## Statement

Gas flows between two parallel walls of spacing $w$ and length $L$. For $L/w\to\infty$ the transmission probability obeys

$$W\sim\frac wL\ln\frac Lw ,$$

where $\sim$ means that the ratio of the two sides tends to 1. The diffusivity defined from this flow grows without bound as $L$ grows.

## Premises

1. The walls occupy $0<x<L$ and are unlimited in the lateral direction.
2. Molecules do not collide with one another.
3. Every molecule that strikes a wall is re-emitted by the cosine law, with no net adsorption or reaction. The state is steady.
4. At $x=0$ an equilibrium gas supplies the flux density $\varphi_0$, uniform over the opening and cosine-distributed. No molecule enters at $x=L$.

$W$ is the flow leaving at $x=L$ divided by the flow entering at $x=0$.

## Step 1. Flight from wall to wall

A molecule emitted at one wall lands on the other at axial displacement $s$ and lateral displacement $t$. With flight length $r=\sqrt{s^2+t^2+w^2}$ and both cosines equal to $w/r$, the landing density is $w^2/(\pi r^4)$. Integration over $t$ gives

$$K(s)=\int_{-\infty}^{\infty}\frac{w^2\,dt}{\pi(s^2+t^2+w^2)^2}=\frac{w^2}{2(s^2+w^2)^{3/2}} .$$

For $s\ge0$ define the successive tail integrals

$$G(s)=\int_s^\infty K\,du=\frac12\left(1-\frac{s}{\sqrt{s^2+w^2}}\right),\qquad H(s)=\int_s^\infty G\,du=\frac{\sqrt{s^2+w^2}-s}{2}.$$

Since $H=w^2/[2(\sqrt{s^2+w^2}+s)]$ and $s\le\sqrt{s^2+w^2}\le s+w$,

$$\frac{w^2}{2(2s+w)}\le H(s)\le\frac{w^2}{4s}\qquad(s>0). \tag{1}$$

## Step 2. Balance at the walls

Extend both walls to $x<0$ and let the added parts emit $\varphi_0$ diffusely. A ray through the inlet, traced backwards, meets an added wall, except for directions parallel to the walls, which have zero measure. The flux per solid angle and per area normal to the ray is $\varphi_0/\pi$ for both sources, and it is conserved along the ray. The added walls therefore replace the inlet gas.

Let $\varphi_0\eta(x)$ be the emission density of a wall, with $\eta=1$ for $x<0$ and $\eta=0$ for $x>L$. Emission equals arrival, so

$$\eta(x)=\int_{-\infty}^{\infty}K(x-y)\,\eta(y)\,dy\qquad(0<x<L). \tag{2}$$

The probability of landing inside $(0,L)$ is $1-G(x)-G(L-x)\le q$, with $q=1-2G(L)<1$. The balance for the two walls is thus a contraction and has one bounded solution. Exchanging the walls leaves the problem unchanged, so both share the same $\eta$.

**Comparison rule.** Let $d$ be bounded, $d\ge0$ outside $(0,L)$, and $d(x)\ge\int K(x-y)d(y)\,dy$ inside. Then $d\ge0$. Indeed, if the infimum $m_d$ of $d$ inside were negative, then $d\ge qm_d$ inside, hence $m_d\ge qm_d$, which contradicts $m_d<0$ and $q<1$.

Applied to $\eta$ and $1-\eta$, the rule gives $0\le\eta\le1$. The function $1-\eta(L-x)$ satisfies (2) with the same outer values, so uniqueness gives $\eta(x)+\eta(L-x)=1$.

## Step 3. An identity for $W$

A molecule emitted at $y<x$ crosses the section at $x$ in its next flight with probability $G(x-y)$. The net flow per lateral width, divided by $\varphi_0$, is

$$J=2\int_{-\infty}^{x}\eta(y)G(x-y)\,dy-2\int_x^{\infty}\eta(y)G(y-x)\,dy .$$

Differentiation gives $dJ/dx=2\eta(x)-2\int K(x-y)\eta(y)\,dy=0$ by (2). At $x=L$ the second integral vanishes, so $J$ is the outgoing flow. The entering flow is $2H(0)=w$ in the same units. Hence $J=wW$.

Integrate $J$ over $0<x<L$ and exchange the order of integration. The weight of $\eta(y)$ is

- $2[H(-y)-H(L-y)]$ for $y<0$,
- $2[H(y)-H(L-y)]$ for $0<y<L$.

Because $H\to0$ at infinity, the first part contributes

$$2\int_0^\infty[H(s)-H(s+L)]\,ds=2\int_0^LH(s)\,ds .$$

By the symmetry of $\eta$, the second part contributes $2\int_0^L(2\eta-1)H\,dy$. The sum is

$$W=\frac{4}{wL}\int_0^L\eta(y)H(y)\,dy . \tag{3}$$

## Step 4. Upper bound

Insert $\eta\le1$ in (3). Direct integration gives

$$\int_0^LH\,dy=\frac14\left[L\sqrt{L^2+w^2}-L^2+w^2\operatorname{arsinh}\frac Lw\right].$$

Since $L(\sqrt{L^2+w^2}-L)=w^2L/(\sqrt{L^2+w^2}+L)\le w^2/2$,

$$W\le\frac wL\left[\operatorname{arsinh}\frac Lw+\frac12\right]. \tag{4}$$

## Step 5. Lower bound

Take $L/w$ large enough that $\Lambda=\ln(1+L/w)>1$, and set $a=L/(\Lambda-1)$. Choose the trial function

$$v(x)=\begin{cases}1,&x<-a\\ \left(\dfrac{L-x}{L+a}\right)^2,&-a\le x\le L\\ 0,&x>L.\end{cases}$$

Two integrations by parts on each side of $x$ give $\int K(x-y)v(y)\,dy-v(x)=\int H(|x-y|)v''(y)\,dy$; the boundary terms $\pm H(0)v'(x)$ cancel. Here $v''=2/(L+a)^2$ on $(-a,L)$, and the slope jump at $-a$ adds a point contribution of weight $-2/(L+a)$. For $0<x<L$,

$$\int K(x-y)v(y)\,dy-v(x)=\frac{2}{(L+a)^2}\left[\int_{-a}^{L}H(|x-y|)\,dy-(L+a)H(x+a)\right]. \tag{5}$$

On at least one side of $x$ the interval $(-a,L)$ extends by $L/2$ or more. By (1), the integral is at least

$$\int_0^{L/2}\frac{w^2\,ds}{2(2s+w)}=\frac{w^2}{4}\Lambda .$$

Also by (1), $(L+a)H(x+a)\le w^2(L+a)/(4a)=w^2\Lambda/4$. The bracket in (5) is therefore nonnegative, and $d=\eta-v$ satisfies the conditions of the comparison rule. With $L+a=L\Lambda/(\Lambda-1)$,

$$\eta(x)\ge\left(1-\frac1\Lambda\right)^2\left(1-\frac xL\right)^2\qquad(0<x<L).$$

Insert this in (3) and use $(1-y/L)^2\ge1-2y/L$. By (1), $\int_0^L(2y/L)H\,dy\le w^2/2$ and $\int_0^LH\,dy\ge(w^2/4)\ln(1+2L/w)$. Thus

$$W\ge\frac wL\left(1-\frac1\Lambda\right)^2\left[\ln\left(1+\frac{2L}{w}\right)-2\right]. \tag{6}$$

## Step 6. Limit and diffusivity

Divide (4) and (6) by $(w/L)\ln(L/w)$. As $L/w\to\infty$, $\Lambda\to\infty$, while $\operatorname{arsinh}(L/w)$ and $\ln(1+2L/w)$ each have ratio 1 to $\ln(L/w)$ in the limit. Both quotients tend to 1, so

$$\boxed{W\sim\frac wL\ln\frac Lw}$$

Let the inlet gas have number density $n_0$, molecular mass $m$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$, so that $\varphi_0=n_0\bar v/4$. Define $D$ by equating the transmitted flux density $W\varphi_0$ to $Dn_0/L$. Then

$$D=\frac{\bar vLW}{4}\sim\frac{w\bar v}{4}\ln\frac Lw .$$

At fixed $w$, $T$ and $m$ this diverges as $L\to\infty$. No length-independent Knudsen diffusivity reproduces the flow.

Step 6 divides the bounds (4) and (6) by $(w/L)\ln(L/w)$, and the two quotients are plotted here against $L/w$, the only parameter on which they depend. They close in on 1 from above and below, but slowly: the lower one is still visibly short of 1 at the right-hand end of the logarithmic axis.

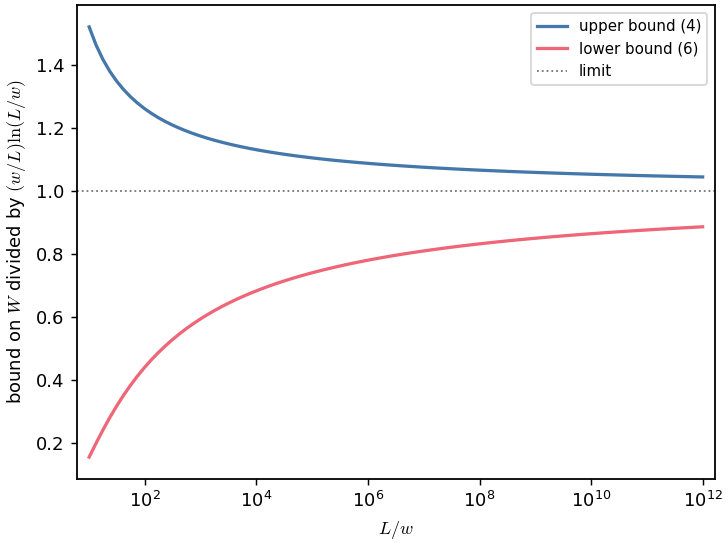

## Numerical illustration: SiH$_4$ between bonded wafers

Take a gap $w$ of 1 µm, a length $L$ of 1 mm, a temperature of 300 K and a molecular mass of 32.12 amu. The premises above are imposed on this model gap, including inert walls and no collisions in the gas.

The mean speed is 445 m/s, and $L/w$ is 1000. The leading term $(w/L)\ln(L/w)$ gives a transmission probability of 0.00691. Bounds (6) and (4) confine $W$ for this gap to the interval from 0.00410 to 0.00810, which contains the leading term.

The corresponding leading-term diffusivity is 7.68 cm²/s. For a length of 10 mm at the same spacing and temperature it is 10.2 cm²/s, larger by a factor of 1.33.